# Etch rate in a round hole: the mouth resistance scales with the diameter

Etchant consumed on the floor of a hole passes three resistances in series: the liquid above the mouth, the liquid column in the hole, and the surface reaction. **The first derivation on this page is wrong.** It treats the mouth resistance per unit hole area as independent of the diameter. The mended result is Eq. (6).

## Model and conventions

The model system is dilute peroxide etching germanium at the bottom of a hole in an oxide film. The hole is a cylinder of diameter $d$, radius $a=d/2$ and depth $L$, with aspect ratio $A=L/d$ and cross-section $S=\pi d^2/4$. The mouth lies in the plane $z=0$ and the floor at $z=-L$. The premises are:

- The hole is isolated, filled with liquid, and opens into a stagnant half-space $z>0$.
- Peroxide moves by diffusion with a uniform coefficient $D$. Its concentration $C$ tends to $C_0$ far from the mouth.
- The oxide sidewall and top surface are inert and impermeable.
- The flat floor consumes peroxide at the rate $kC$ per unit area, and reaction products have no effect on this rate.
- The concentration field is steady, with the floor held at its current depth.

The field therefore obeys

$$
\nabla^2C=0,\qquad D\,\frac{\partial C}{\partial z}=kC\ \text{ on the floor},\qquad \frac{\partial C}{\partial n}=0\ \text{ on the oxide}. \tag{1}
$$

Let $I$ be the amount of peroxide consumed per unit time and $J=I/S$ the mean flux, both positive toward the floor. If $V$ is the volume of solid removed per mole of peroxide, the floor-averaged etch rate is $R=VJ$. With no depletion it takes the kinetic value $R_0=kVC_0$.

A **resistance per unit area**, written $\rho$ and measured in s/m, is a concentration drop divided by $J$. For the whole path $\rho=C_0/J$, so

$$
\frac{R}{R_0}=\frac{1}{k\rho}. \tag{2}
$$

We also need the disc law, which is derived in the mended section. A disc of diameter $d$ in an impermeable plane, held at a uniform concentration $C_m$, draws from the half-space the current

$$
I=2Dd\,(C_0-C_m). \tag{3}
$$

The values of $k$, $D$ and $V$ below are assumed, so all numerical results belong to the model and are not measured properties of germanium or peroxide.

| Quantity | Value | Status |
|---|---|---|
| Rate constant $k$ | 1 µm/s | assumed |
| Diffusion coefficient $D$ | 10⁻⁹ m²/s | assumed |
| Volume removed per mole $V$ | 7 cm³/mol | assumed |
| Bulk concentration $C_0$ | 100 mol/m³ | given |
| Depth $L$ | 1 µm | given |
| Diameter $d$ of the working hole | 100 nm | given |
| Diameter $d_{\rm ref}$ of a wide test opening | 200 µm | given |

These give $R_0$ = 0.700 nm/s and, for the working hole, $A$ = 10.

## The wrong attempt

**Line 1.** The floor, at concentration $C_f$, consumes $J=kC_f$. Its resistance is $\rho_f=1/k$.

**Line 2.** The column carries $J=D(C_m-C_f)/L$. Its resistance is $\rho_h=L/D$.

**Line 3.** For the test opening, divide Eq. (3) by the area $\pi d_{\rm ref}^2/4$. The mouth resistance is $\delta/D$, with $\delta=\pi d_{\rm ref}/8$ = 78.5 µm.

**Line 4 (wrong).** "This resistance is per unit area, so the size of the opening has been divided out. The same $\rho_m=\delta/D$ applies to every hole on the wafer."

**Line 5 (wrong by inheritance).** Add the three resistances and use Eq. (2):

$$
\frac{R_{\rm w}}{R_0}=\frac{1}{1+(k/D)(Ad+\delta)}\qquad\textbf{(wrong)}. \tag{W}
$$

For the working hole this gives the wrong rate $R_{\rm w}$ = 0.648 nm/s. Define the lag as the fractional shortfall $1-R/R_0$. Equation (W) then claims a lag of 7.37 %.

## The symptom

Equation (W) has consistent dimensions, tends to 1 as $k\to0$, and falls as the hole deepens, so those three checks pass. The following three expose it.

**A vanishing hole keeps a finite lag.** Measure lengths in units of $d$ and concentrations in units of $C_0$. In Eq. (1) the floor then lies at $\tilde z=-A$, and its boundary condition becomes

$$
\frac{\partial\tilde C}{\partial\tilde z}=\mathrm{Da}\;\tilde C,\qquad \mathrm{Da}=\frac{kd}{D}. \tag{4}
$$

No other parameter remains, so $R/R_0$ is a function of $A$ and the Damköhler number $\mathrm{Da}$. Shrinking the hole at fixed $A$ sends $\mathrm{Da}$ to zero, where the solution is $\tilde C=1$ and $R=R_0$. Equation (W) instead tends to $1/(1+k\delta/D)$ = 0.927. It retains the size of a test opening that does not occur in the boundary-value problem.

**Equivalent holes get different answers.** Make the working hole ten times wider and ten times deeper, and divide $k$ by ten. Both $A$ and $\mathrm{Da}$ are unchanged, so $R/R_0$ must be unchanged. Equation (W) moves from 0.926 to 0.991.

**The peroxide balance fails.** Line 4 assigns the mouth a concentration drop $J\delta/D$, which is 7.28 % of $C_0$ for the working hole. By Eq. (3), that drop draws a current $2dJ\delta$, while the floor consumes $\pi d^2J/4$. The ratio is

$$
\frac{\text{supply}}{\text{consumption}}=\frac{8\delta}{\pi d}=\frac{d_{\rm ref}}{d}.
$$

A steady state requires this ratio to be 1. For the working hole it is 2000.

## The faulty line

The fault is in Line 4. Division by the area removes the size from a current that is proportional to the area. The current in Eq. (3) is proportional to the diameter, so one power of $d$ survives:

$$
\rho_m=\frac{C_0-C_m}{J}=\frac{\pi d^2/4}{2Dd}=\frac{\pi d}{8D}. \tag{5}
$$

The resistance referred to the total current, $1/(2Dd)$, rises as the hole narrows. The resistance per unit area falls, because the area shrinks faster than the current. Line 3 holds for the test opening, but carrying its value to another hole multiplies the mouth resistance by $d_{\rm ref}/d$.

## The mended derivation

### The half-space

We approximate the concentration across the mouth by a uniform value $C_m$ and match the total currents above and below it. The error of this approximation is bounded further down.

For the depletion $u=C_0-C$, introduce oblate spheroidal coordinates

$$
r=a\sqrt{(1+\xi^2)(1-\eta^2)},\qquad z=a\,\xi\eta,
$$

where $r$ is the distance from the axis, $\xi\ge0$ and $0\le\eta\le1$. The mouth is the surface $\xi=0$ and the oxide top is $\eta=0$. A function of $\xi$ alone carries no flux through the oxide, and for it Laplace's equation reads

$$
\frac{d}{d\xi}\left[(1+\xi^2)\frac{du}{d\xi}\right]=0.
$$

The solution that equals $u_m=C_0-C_m$ on the mouth and vanishes at infinity is

$$
u=u_m\left(1-\frac{2}{\pi}\arctan\xi\right).
$$

At a large distance $s$ from the mouth, $\xi\to s/a$ and $u\to2u_ma/(\pi s)$. The inward current through a hemisphere of area $2\pi s^2$ is then

$$
I=2\pi s^2D\,\frac{2u_ma}{\pi s^2}=4Dau_m=2Dd\,u_m.
$$

This proves Eq. (3), and with it Eq. (5).

### The series sum

With a uniform mouth concentration and inert walls, the profile in the hole is linear in $z$, so Lines 1 and 2 stand. The same current passes all three parts, and their concentration drops add up to $C_0$:

$$
C_0=J\left(\frac1k+\frac LD+\frac{\pi d}{8D}\right).
$$

Inserting $L=Ad$ and using Eq. (2) gives

$$
\boxed{\;\frac{R}{R_0}\approx\frac{1}{1+\dfrac{kd}{D}\left(A+\dfrac{\pi}{8}\right)}\;} \tag{6}
$$

The mouth acts as an extra length $\pi d/8$ of hole. Equation (6) is a function of $A$ and $\mathrm{Da}$, tends to 1 as the hole shrinks at fixed $A$, and balances supply against consumption. All three symptoms are gone.

### Bounds on the approximation

Consider divergence-free flux fields $\mathbf j$ that carry the current $I$ from infinity into the floor and cross no oxide surface. By Thomson's principle, the solution of Eq. (1) is the field among them that minimises

$$
P=\int_{\rm liquid}\frac{|\mathbf j|^2}{D}\,d^3x+\int_{\rm floor}\frac{j_n^2}{k}\,dS,
$$

where $j_n$ is the flux into the floor. For that solution $\mathbf j=-D\nabla C$ and $j_n=kC$. The divergence theorem then gives $P=IC_0$, so $\rho=SP_{\min}/I^2$.

**Lower bound on the resistance.** Minimise the three parts of $P$ separately. By the Cauchy–Schwarz inequality, the floor contributes at least $I^2/(kS)$ and the column at least $I^2L/(DS)$. The half-space contribution is smallest for a uniform mouth concentration, where it equals $I^2/(2Dd)$. The sum reproduces the resistance used in Eq. (6).

**Upper bound on the resistance.** Take as a trial field a uniform axial flux $J$ in the hole, continued above the mouth by the diffusion field of a uniform disc sink. A point sink of strength $q$ on an impermeable plane produces the depletion $q/(2\pi Ds)$. The mean depletion over the mouth is therefore

$$
\bar u=\frac{J}{2\pi DS}\iint\frac{dS\,dS'}{|\mathbf r-\mathbf r'|}.
$$

Seen from a point on the rim of a disc of radius $r$, the integral of the inverse distance over that disc is $\int_{-\pi/2}^{\pi/2}2r\cos\theta\,d\theta=4r$. Either point of a pair can be the outer one, so the double integral is $2\int_0^a4r\cdot2\pi r\,dr=16\pi a^3/3$. Hence $\bar u=4Jd/(3\pi D)$, and the half-space contributes $I\bar u$ to $P$.

Together the two bounds show that the solution of Eq. (1) satisfies

$$
\frac{R}{R_0}=\frac{1}{1+\mathrm{Da}\,(A+\beta)},\qquad \frac{\pi}{8}\le\beta\le\frac{4}{3\pi}. \tag{7}
$$

The mouth coefficient $\beta$ thus lies between 0.393 and 0.424. Under the stated premises, Eq. (6) is an upper bound on the rate. It exceeds the rate of the full problem by at most the fraction

$$
\frac{\mathrm{Da}\,[\,4/(3\pi)-\pi/8\,]}{1+\mathrm{Da}\,(A+\pi/8)}<\frac{32}{3\pi^2}-1,
$$

which is below 8.1 % for any $A$ and $\mathrm{Da}$.

## Size of the error

Dividing Eq. (W) by Eq. (6) gives the relative error of the wrong rate:

$$
\frac{R_{\rm w}}{R}-1=\frac{\pi k}{8D}\,\frac{d-d_{\rm ref}}{1+(k/D)(L+\delta)}. \tag{8}
$$

The wrong rate is too low for holes narrower than the test opening and too high for wider ones. The error vanishes at $d=d_{\rm ref}$, so a check on the test opening cannot reveal it.

Equation (W) amounts to setting $\beta=\pi d_{\rm ref}/(8d)$. This violates the bounds in Eq. (7) unless $d/d_{\rm ref}$ lies between $3\pi^2/32$ and 1. For the working hole it gives $\beta$ = 785.

At the fixed depth of 1 µm the model gives:

| $d$ (µm) | $A$ | $R/R_0$, Eq. (6) | Lower bound, Eq. (7) | $R_{\rm w}/R_0$ (wrong) | Error, Eq. (8) (%) |
|---|---|---|---|---|---|
| 0.1 | 10 | 0.9990 | 0.9990 | 0.9263 | -7.3 |
| 1 | 1 | 0.9986 | 0.9986 | 0.9263 | -7.2 |
| 20 | 0.05 | 0.9912 | 0.9906 | 0.9263 | -6.5 |
| 200 | 0.005 | 0.9263 | 0.9209 | 0.9263 | 0 |
| 500 | 0.002 | 0.8352 | 0.8243 | 0.9263 | 10.9 |

At fixed depth, Eq. (W) predicts no dependence on the diameter. Equation (6) predicts that narrower holes etch faster, because the column resistance $L/D$ stays the same while the mouth resistance falls. A larger aspect ratio therefore lowers the rate when it comes from deepening the hole and raises it when it comes from narrowing the hole.

The mended lag of Eq. (6) is compared below with the wrong lag of Eq. (W) as the diameter varies, at fixed $L$ = 1 µm and $k$ = 1 µm/s. The wrong lag stays at 7.37 %, whereas the mended lag crosses it at $d_{\rm ref}$ = 200 µm and, for narrow holes, levels off at the 0.10 % set by the column alone. The largest lag allowed by Eq. (7) lies just above the mended curve throughout, so the uniform-mouth approximation matters little on this scale.

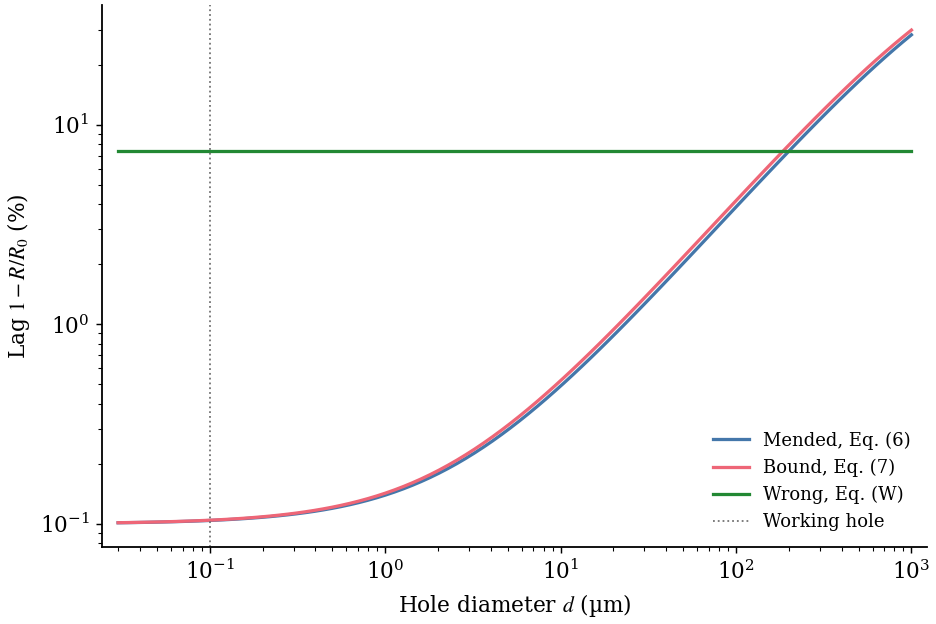

For the working hole, $\mathrm{Da}$ = 1.0 × 10⁻⁴ and the mended rate is 0.699 nm/s, against the wrong 0.648 nm/s. The wrong rate is 7.3 % too low, whereas the uniform-mouth approximation changes the rate by a fraction of at most 3.2 × 10⁻⁶. The mended lag is 0.104 %, so the slip overstates the lag by a factor of 71.

The slip also puts the transport resistance in the wrong place. In Eq. (6) the mouth holds the share $(\pi/8)/(A+\pi/8)$ of $\rho_h+\rho_m$, which is 3.8 % for the working hole. Equation (W) assigns it 98.7 %. Doubling the depth accordingly multiplies the mended lag by 1.96, but the wrong lag by 1.01.

The error depends on the assumed rate constant. For the working hole, with two further assumed values of $k$:

| $k$ (µm/s) | $R/R_0$, Eq. (6) | $R_{\rm w}/R_0$ (wrong) | Error, Eq. (8) (%) |
|---|---|---|---|
| 0.1 | 0.9999 | 0.9921 | -0.8 |
| 1 | 0.9990 | 0.9263 | -7.3 |
| 10 | 0.9897 | 0.5570 | -43.7 |

The magnitude of the error grows with $k$. In the diffusion-controlled limit $k\to\infty$, the ratio $R_{\rm w}/R$ tends to $(L+\pi d/8)/(L+\delta)$, which is 0.0131 for the working hole.